\section*{Particle current and backflow}

\subsection*{Conventions and statement}

Take a normal Fermi liquid of spin-$\tfrac12$ particles of bare mass $m$, in three dimensions, at zero temperature, with short-range interactions. Distributions are equal for the two spins. Sums include spin and are per unit volume, $\sum_{\mathbf p}=2\int d^3p/(2\pi\hbar)^3$. The ground state is $n^0_{\mathbf p}=\theta(\mu-\epsilon_{\mathbf p})$, with $\epsilon_{-\mathbf p}=\epsilon_{\mathbf p}$ and group velocity $\mathbf v_{\mathbf p}=\nabla_{\mathbf p}\epsilon_{\mathbf p}$. For a small $\delta n_{\mathbf p}=n_{\mathbf p}-n^0_{\mathbf p}$ concentrated at the Fermi surface, the energy density to second order is
\begin{equation}
E[n]=E_0+\sum_{\mathbf p}\epsilon_{\mathbf p}\,\delta n_{\mathbf p}
+\frac12\sum_{\mathbf p\mathbf p'}f_{\mathbf p\mathbf p'}\,\delta n_{\mathbf p}\,\delta n_{\mathbf p'},
\label{eq:E}
\end{equation}
where $f_{\mathbf p\mathbf p'}=f_{\mathbf p'\mathbf p}$ is the spin-symmetric Landau function. The quasiparticle energy is
\begin{equation}
\tilde\epsilon_{\mathbf p}=\epsilon_{\mathbf p}+\delta\epsilon_{\mathbf p},\qquad
\delta\epsilon_{\mathbf p}=\sum_{\mathbf p'}f_{\mathbf p\mathbf p'}\,\delta n_{\mathbf p'} .
\label{eq:eps}
\end{equation}
For an isotropic liquid define $m^*$ by $v_F=p_F/m^*$. The density, the density of states of both spins and the Landau parameters are
\begin{equation}
n=\frac{p_F^3}{3\pi^2\hbar^3},\qquad
N(0)=\frac{m^*p_F}{\pi^2\hbar^3}=\frac{3nm^*}{p_F^2},\qquad
N(0)f_{\mathbf p\mathbf p'}=\sum_l F_l^s\,P_l(\hat{\mathbf p}\cdot\hat{\mathbf p}').
\label{eq:def}
\end{equation}

To be shown: to first order in $\delta n_{\mathbf p}$ the particle current density is
\begin{equation}
\mathbf j=\sum_{\mathbf p}\mathbf j_{\mathbf p}\,\delta n_{\mathbf p},\qquad
\mathbf j_{\mathbf p}=\mathbf v_{\mathbf p}+\sum_{\mathbf p'}f_{\mathbf p\mathbf p'}\,\delta(\epsilon_{\mathbf p'}-\mu)\,\mathbf v_{\mathbf p'} .
\label{eq:general}
\end{equation}
The second term of $\mathbf j_{\mathbf p}$ is called the drag current, or backflow. In the isotropic liquid
\begin{equation}
\mathbf j_{\mathbf p}=\frac{\mathbf p}{m^*}\Bigl(1+\frac{F_1^s}{3}\Bigr)\equiv\frac{\mathbf p}{m_J},
\label{eq:iso}
\end{equation}
which defines the current mass $m_J$. If the liquid is also Galilean invariant, $m_J=m$, that is
\begin{equation}
\frac{m^*}{m}=1+\frac{F_1^s}{3}.
\label{eq:gal}
\end{equation}

\subsection*{Derivation 1: integrating the kinetic equation}

\paragraph{Linearisation.}
The Landau kinetic equation for $n_{\mathbf p}(\mathbf r,t)$ is
\begin{equation}
\partial_t n_{\mathbf p}+\nabla_{\mathbf p}\tilde\epsilon_{\mathbf p}\cdot\nabla_{\mathbf r}n_{\mathbf p}
-\nabla_{\mathbf r}\tilde\epsilon_{\mathbf p}\cdot\nabla_{\mathbf p}n_{\mathbf p}=I_{\mathbf p},
\end{equation}
with collision integral $I_{\mathbf p}$. Both spatial gradients are of first order, so their cofactors take equilibrium values: $\mathbf v_{\mathbf p}$ and $\nabla_{\mathbf p}n^0_{\mathbf p}=-\delta(\epsilon_{\mathbf p}-\mu)\,\mathbf v_{\mathbf p}$. Hence
\begin{equation}
\partial_t\,\delta n_{\mathbf p}+\mathbf v_{\mathbf p}\cdot\nabla_{\mathbf r}\,\delta\bar n_{\mathbf p}=I_{\mathbf p},\qquad
\delta\bar n_{\mathbf p}=\delta n_{\mathbf p}+\delta(\epsilon_{\mathbf p}-\mu)\,\delta\epsilon_{\mathbf p}.
\label{eq:lin}
\end{equation}
To this order $\delta\bar n_{\mathbf p}=n_{\mathbf p}-\theta(\mu-\tilde\epsilon_{\mathbf p})$. The time derivative acts on the departure from the ground state; the streaming term acts on the departure from the Fermi sea of the local energies.

\paragraph{Continuity.}
Collisions conserve particle number, $\sum_{\mathbf p}I_{\mathbf p}=0$. Sum \eqref{eq:lin} over $\mathbf p$, with $\delta n=\sum_{\mathbf p}\delta n_{\mathbf p}$. Since $\mathbf v_{\mathbf p}$ does not depend on $\mathbf r$,
\begin{equation}
\partial_t\,\delta n+\nabla\cdot\mathbf j=0,\qquad
\mathbf j=\sum_{\mathbf p}\mathbf v_{\mathbf p}\,\delta\bar n_{\mathbf p}.
\end{equation}
Insert \eqref{eq:eps}:
\begin{equation}
\mathbf j=\sum_{\mathbf p}\mathbf v_{\mathbf p}\,\delta n_{\mathbf p}
+\sum_{\mathbf p\mathbf p'}\mathbf v_{\mathbf p}\,\delta(\epsilon_{\mathbf p}-\mu)\,f_{\mathbf p\mathbf p'}\,\delta n_{\mathbf p'} .
\end{equation}
Exchange $\mathbf p$ and $\mathbf p'$ in the double sum and use the symmetry of $f$. This gives \eqref{eq:general}. The drag current is thus the flux of the other quasiparticles, whose energies the added one has shifted.

\paragraph{Angular integral.}
In the isotropic liquid $\sum_{\mathbf p'}\delta(\epsilon_{\mathbf p'}-\mu)$ becomes $N(0)\int d\Omega'/4\pi$, and $\mathbf v_{\mathbf p'}=v_F\hat{\mathbf p}'$. Take $\hat{\mathbf p}$ as polar axis and $x=\hat{\mathbf p}\cdot\hat{\mathbf p}'$. The transverse components of $\hat{\mathbf p}'$ vanish in the azimuthal integral. By orthogonality of the Legendre polynomials the drag current is
\begin{equation}
v_F\hat{\mathbf p}\sum_l F_l^s\,\frac12\int_{-1}^{1}x\,P_l(x)\,dx=\frac{F_1^s}{3}\,v_F\hat{\mathbf p}.
\end{equation}
Adding $\mathbf v_{\mathbf p}=v_F\hat{\mathbf p}$ gives \eqref{eq:iso}. The drag is parallel to $\mathbf p$ for $F_1^s>0$ and opposite to it for $F_1^s<0$.

\paragraph{Galilean liquid.}
Let
\begin{equation}
H=\sum_i\frac{\mathbf p_i^2}{2m}+V(\mathbf r_1,\dots,\mathbf r_N).
\label{eq:H}
\end{equation}
The potential $V$ commutes with the density operator $\rho=\sum_i\delta(\mathbf r-\mathbf r_i)$. The kinetic energy gives
\begin{equation}
\frac{i}{\hbar}[H,\rho]=-\nabla\cdot\frac{\mathbf g_{\rm op}}{m},\qquad
\mathbf g_{\rm op}=\frac12\sum_i\{\mathbf p_i,\delta(\mathbf r-\mathbf r_i)\},
\end{equation}
so $\mathbf j=\mathbf g/m$, with $\mathbf g$ the momentum density. If $V$ is translation invariant, total momentum is conserved while the interaction is switched on, and the quasiparticle $\mathbf p$ carries momentum $\mathbf p$. Then
\begin{equation}
\mathbf j=\frac{\mathbf g}{m}=\sum_{\mathbf p}\frac{\mathbf p}{m}\,\delta n_{\mathbf p}.
\label{eq:g}
\end{equation}
Equations \eqref{eq:iso} and \eqref{eq:g} hold for arbitrary $\delta n_{\mathbf p}$ at the Fermi surface. Equating coefficients gives \eqref{eq:gal}.

\subsection*{Derivation 2: energy under a momentum shift}

\paragraph{Current as a derivative.}
Put the system in a periodic cube of side $L$. Let $V$ in \eqref{eq:H} contain the interaction and, for a crystal, a periodic potential. For a constant momentum $\mathbf q$ define
\begin{equation}
H(\mathbf q)=\sum_i\frac{(\mathbf p_i+\mathbf q)^2}{2m}+V .
\end{equation}
Then $\partial H/\partial\mathbf q=\sum_i(\mathbf p_i+\mathbf q)/m$ is the sum of the particle velocities, which is $L^3$ times the mean current density. For a stationary state of energy density $E(\mathbf q)$ the Hellmann--Feynman theorem gives
\begin{equation}
\mathbf j=\frac{\partial E}{\partial\mathbf q}\bigg|_{\mathbf q=0}.
\label{eq:HF}
\end{equation}

\paragraph{Removing the shift.}
If $\psi$ is a periodic eigenfunction of $H(\mathbf q)$, then $\psi'=\exp(i\mathbf q\cdot\sum_i\mathbf r_i/\hbar)\,\psi$ is an eigenfunction of $H(0)$ with the same energy. It gains the phase $e^{iq_xL/\hbar}$ when one particle is carried across the cube along $x$, and likewise along $y$ and $z$. This twisted boundary condition moves each allowed momentum from $\mathbf p$ to $\mathbf p+\mathbf q$. Follow the state continuously in $\mathbf q$, each quasiparticle keeping its level, and take the functional \eqref{eq:E} to be independent of the twist. The whole distribution, sea included, is then displaced:
\begin{equation}
E(\mathbf q)=E[n_{\mathbf p-\mathbf q}].
\label{eq:shift}
\end{equation}

\paragraph{Expansion.}
The departure from the undisplaced ground state has two parts,
\begin{equation}
n_{\mathbf p-\mathbf q}-n^0_{\mathbf p}=\delta n_{\mathbf p-\mathbf q}+\Delta_{\mathbf p},\qquad
\Delta_{\mathbf p}=n^0_{\mathbf p-\mathbf q}-n^0_{\mathbf p}
=\delta(\epsilon_{\mathbf p}-\mu)\,\mathbf q\cdot\mathbf v_{\mathbf p}+O(q^2).
\end{equation}
Insert this in \eqref{eq:E} and collect the terms linear in $\mathbf q$, up to first order in $\delta n_{\mathbf p}$. There are three.
\begin{itemize}
\item The sea alone gives $\mu\sum_{\mathbf p}\delta(\epsilon_{\mathbf p}-\mu)\,\mathbf q\cdot\mathbf v_{\mathbf p}=0$, because $\mathbf v_{\mathbf p}$ is odd.
\item The excitations give $\sum_{\mathbf p}\epsilon_{\mathbf p+\mathbf q}\,\delta n_{\mathbf p}$, whose linear part is $\sum_{\mathbf p}\mathbf q\cdot\mathbf v_{\mathbf p}\,\delta n_{\mathbf p}$.
\item The two equal cross terms of the quadratic form give $\sum_{\mathbf p\mathbf p'}f_{\mathbf p\mathbf p'}\,\delta n_{\mathbf p}\,\Delta_{\mathbf p'}$.
\end{itemize}
Therefore
\begin{equation}
E(\mathbf q)-E(0)=\mathbf q\cdot\sum_{\mathbf p}\delta n_{\mathbf p}
\Bigl[\mathbf v_{\mathbf p}+\sum_{\mathbf p'}f_{\mathbf p\mathbf p'}\,\delta(\epsilon_{\mathbf p'}-\mu)\,\mathbf v_{\mathbf p'}\Bigr]+O(q^2),
\end{equation}
and \eqref{eq:HF} yields \eqref{eq:general}. Here the drag current is the rate at which a quasiparticle's energy changes as the sea is displaced.

\paragraph{Isotropic liquid.}
The Fermi radius changes by $u(\hat{\mathbf p})=\mathbf q\cdot\hat{\mathbf p}$ to first order, a pure $l=1$ harmonic. By the addition theorem, averaging over $\hat{\mathbf p}'$ with the kernel $N(0)f_{\mathbf p\mathbf p'}$ multiplies a harmonic of order $l$ by $F_l^s/(2l+1)$. So
\begin{equation}
\sum_{\mathbf p'}f_{\mathbf p\mathbf p'}\,\Delta_{\mathbf p'}=\frac{F_1^s}{3}\,v_F\,\mathbf q\cdot\hat{\mathbf p},
\label{eq:l1}
\end{equation}
which gives \eqref{eq:iso}.

\paragraph{Galilean liquid.}
Displace the ground state alone and go to second order. The particle number is fixed, so energies may be measured from $\mu$. A shell of thickness $u$ holds $N(0)v_Fu$ particles per unit volume, weighted by $d\Omega/4\pi$, at mean energy $v_Fu/2$. The interaction term follows from \eqref{eq:l1}. With the angular mean $\langle u^2\rangle=q^2/3$ and $N(0)v_F^2=3n/m^*$,
\begin{equation}
E(\mathbf q)-E_0=\frac12N(0)v_F^2\Bigl(1+\frac{F_1^s}{3}\Bigr)\langle u^2\rangle
=\frac{nq^2}{2m^*}\Bigl(1+\frac{F_1^s}{3}\Bigr)=\frac{nq^2}{2m_J}.
\label{eq:stiff}
\end{equation}
On the other hand, with $\mathbf P=\sum_i\mathbf p_i$,
\begin{equation}
H(\mathbf q)=H+\frac{\mathbf q\cdot\mathbf P}{m}+\frac{Nq^2}{2m}.
\end{equation}
If $V$ is translation invariant, $[H,\mathbf P]=0$. The ground state, with $\mathbf P=0$, remains an eigenstate for every $\mathbf q$, and its energy density rises by $nq^2/2m$. Comparison with \eqref{eq:stiff} gives \eqref{eq:gal}.

\subsection*{What each route assumes}

\paragraph{Both.}
The liquid is normal, the functional \eqref{eq:E} holds, and $\delta n_{\mathbf p}$ is small and concentrated at the Fermi surface. Equation \eqref{eq:general} uses no rotational symmetry; \eqref{eq:iso} adds isotropy.

\paragraph{Route 1.}
The kinetic equation is semiclassical: wave numbers $k\ll p_F/\hbar$, frequencies $\omega\ll v_Fp_F/\hbar$, and $\tilde\epsilon_{\mathbf p}$ set by the distribution at the same point. Collisions conserve number. They need not conserve momentum for \eqref{eq:general}, so umklapp and impurity scattering are allowed. Continuity fixes $\nabla\cdot\mathbf j$; the further premise that $\mathbf j_{\mathbf p}$ is independent of $\mathbf k$ makes it unique, since $\mathbf k\cdot\mathbf j_{\mathbf p}$ is then known for every direction of $\mathbf k$. The result covers nonuniform, time-dependent states.

\paragraph{Route 2.}
No equation of motion for $n_{\mathbf p}$ is used. The states are uniform, and quasiparticles at the Fermi surface are treated as stationary. The potential depends on positions, so it commutes with the phase factor. Occupations follow their levels under the twist, and the functional is unchanged by it. The current is obtained directly as the mean of the velocity operator.

\paragraph{The mass identity.}
Both routes need a translation-invariant $V$ for \eqref{eq:gal}. In a crystal $\mathbf j=\mathbf g/m$ still holds for the true momentum, but the label $\mathbf p$ is crystal momentum, and the second equality in \eqref{eq:g} is lost. In route 2, $[H,\mathbf P]\neq0$, so the term $\mathbf q\cdot\mathbf P/m$ mixes eigenstates. Equation \eqref{eq:general} survives, with the sums taken over the partly filled band.

\subsection*{A lattice case: model doped semiconductor}

Take one isotropic conduction pocket of band mass $m_b$, with the assumed functional
\begin{equation}
E[n]=\sum_{\mathbf p}\frac{p^2}{2m_b}\,n_{\mathbf p}+\frac12\sum_{\mathbf p\mathbf p'}f_{\mathbf p\mathbf p'}\,n_{\mathbf p}n_{\mathbf p'},\qquad
f_{\mathbf p\mathbf p'}=A\,|\mathbf p-\mathbf p'|^2+B\,|\mathbf p+\mathbf p'|^2 .
\end{equation}
The $A$ term is invariant under a common shift of momenta. The $B$ term depends on the momentum of the pair relative to the lattice. With $K=\sum_{\mathbf p}p^2n_{\mathbf p}$ and $\mathbf G=\sum_{\mathbf p}\mathbf p\,n_{\mathbf p}$,
\begin{equation}
E=\frac{K}{2m_b}+(A+B)\,nK+(B-A)\,G^2 .
\end{equation}

\paragraph{From the Landau parameters.}
In the undisplaced sea $\mathbf G=0$ and $\epsilon_{\mathbf p}=p^2/2m_b+(A+B)(np^2+K)$. On the Fermi surface $f=2p_F^2[(A+B)+(B-A)x]$. Put $\alpha=2nm_bA$ and $\beta=2nm_bB$, with $1+\alpha+\beta>0$ and $1+2\beta>0$. Then \eqref{eq:def} gives
\begin{equation}
\frac{m^*}{m_b}=\frac{1}{1+\alpha+\beta},\qquad
F_0^s=\frac{3(\alpha+\beta)}{1+\alpha+\beta},\qquad
F_1^s=\frac{3(\beta-\alpha)}{1+\alpha+\beta},
\end{equation}
and \eqref{eq:iso} gives
\begin{equation}
\frac{m_b}{m_J}=1+2\beta,\qquad
1+\frac{F_1^s}{3}=(1+2\beta)\,\frac{m^*}{m_b}.
\label{eq:model}
\end{equation}

\paragraph{From the shift.}
Under \eqref{eq:shift}, $K\to K+2\mathbf q\cdot\mathbf G+nq^2$ and $\mathbf G\to\mathbf G+n\mathbf q$. Equation \eqref{eq:HF} gives $\mathbf j=(1/m_b+4nB)\,\mathbf G$, in agreement with \eqref{eq:model}.

The shift-invariant coupling $\alpha$ drops out of the current: its backflow cancels its change of the group velocity. Exchanging $\alpha$ and $\beta$ keeps $m^*$ and reverses $F_1^s$, so in this model $m^*$ does not determine $F_1^s$.

\paragraph{Numbers.}
Take $n=$ 10¹⁹ cm$^{-3}$, with the assumed values $m_b=0.2\,m$ ($m$ the free-electron mass), $\alpha=0.2$, and the three assumed values of $\beta$ below. Velocities are components along $\hat{\mathbf p}$, in km/s.
\begin{center}
\begin{tabular}{cccccc}
\hline
$\beta$ & $m^*/m_b$ & $1+F_1^s/3$ & $v_F$ & drag & $p_F/m_J$\\
\hline
$-0.1$ & $0.909$ & $0.727$ & $424$ & $-116$ & $309$\\
$0$ & $0.833$ & $0.833$ & $463$ & $-77$ & $386$\\
$0.1$ & $0.769$ & $0.923$ & $502$ & $-39$ & $463$\\
\hline
\end{tabular}
\end{center}
Each row satisfies the Pomeranchuk stability conditions $F_l^s>-(2l+1)$, and in each the drag opposes the group velocity. At $\beta=0$ the model has $m^*/m=0.167$ against $1+F_1^s/3=0.833$: identity \eqref{eq:gal} fails with the bare mass and holds with $m_b$ in its place. For $\beta\neq0$ it fails with $m_b$ as well, by the factor $1+2\beta$ in \eqref{eq:model}.

The plot below shows the group velocity $v_F$, the drag and their sum $p_F/m_J$ against $\beta$, at fixed $n=$ 10¹⁹ cm$^{-3}$, $m_b=0.2\,m$ and $\alpha=0.2$. The group velocity and the drag rise with the same slope $p_F/m_b$, so the current rises twice as fast. The drag opposes the group velocity for $\beta<\alpha$, as in all three rows of the table, vanishes at $\beta=\alpha$, where $F_1^s=0$ and $m_J=m^*$, and adds to it for $\beta>\alpha$.

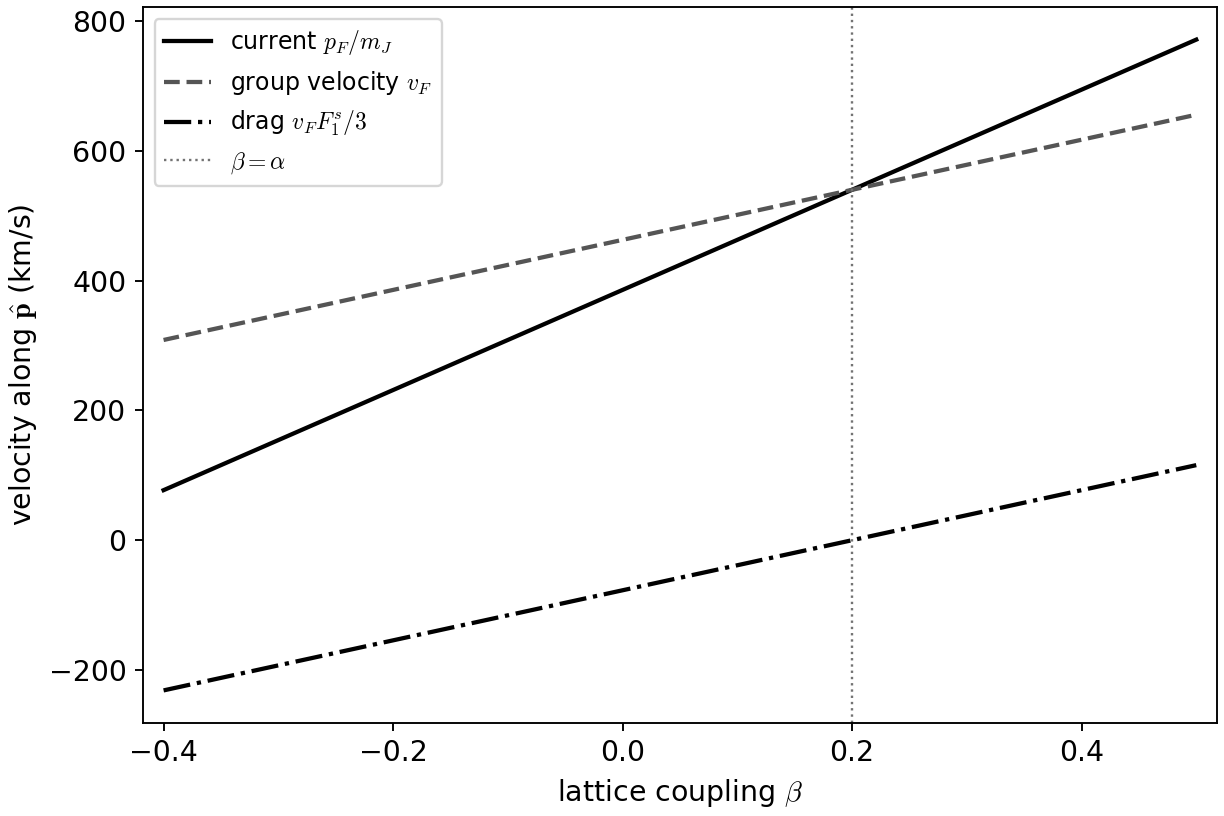

